A fast ion in a solid loses energy to nuclei and to electrons. In reduced units, a classical model with one screening function for all atom pairs gives a single nuclear stopping curve $s_n(\varepsilon)$, where $\varepsilon$ is proportional to the ion's energy. Electronic stopping, taken as proportional to velocity, is $k\sqrt{\varepsilon}$, and $k$ depends on the ion. To find where the two losses are equal, start from any $\varepsilon_0$ and repeat

$$k\sqrt{\varepsilon_{j+1}}=s_n(\varepsilon_j).$$

On the graph, each repetition is a horizontal move to the electronic line, then a vertical move to the grey curve.

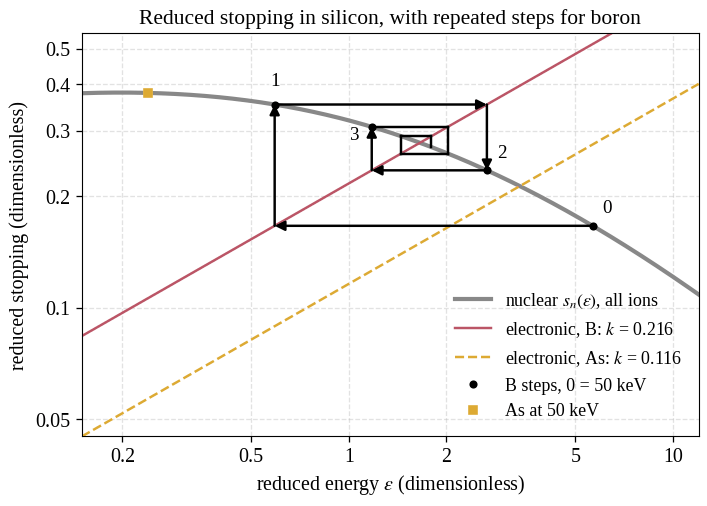

For boron, the black path closes in on the crossing with the red line. Multiply the $\varepsilon$ you read there by 8.85 keV to get the boron energy at which the losses are equal. The path is a calculation, not the ion's history: a real ion only slows down, moving left.

How fast does the path close? Near the crossing, at $\varepsilon^*$, the grey curve is roughly a power law, $s_n\propto\varepsilon^{-m}$. Taking logarithms of the rule gives

$$\ln\frac{\varepsilon_{j+1}}{\varepsilon^*}\approx-2m\,\ln\frac{\varepsilon_j}{\varepsilon^*}.$$

The minus sign makes the path switch sides; the factor $2m$ sets the shrinkage. Points 3 and 2 lie on either side of the crossing and give

$$m\approx\frac{\ln(0.31/0.235)}{\ln(2.7/1.2)}\approx0.34.$$

Each step therefore leaves about two thirds of the distance, measured along the logarithmic axis. Compare successive horizontal segments in the inner loops to check this.

Now take arsenic. Its dashed line is parallel to boron's, but it meets the grey curve farther right, where the descent is steeper. Estimate $m$ from the grey curve's heights at $\varepsilon=2$ and $5$. You should find $2m$ between 0.8 and 0.9: the path still closes, but slowly. For an ion with $k$ so small that the crossing lies where $m>\tfrac12$, even a start close to the crossing would be driven away from it.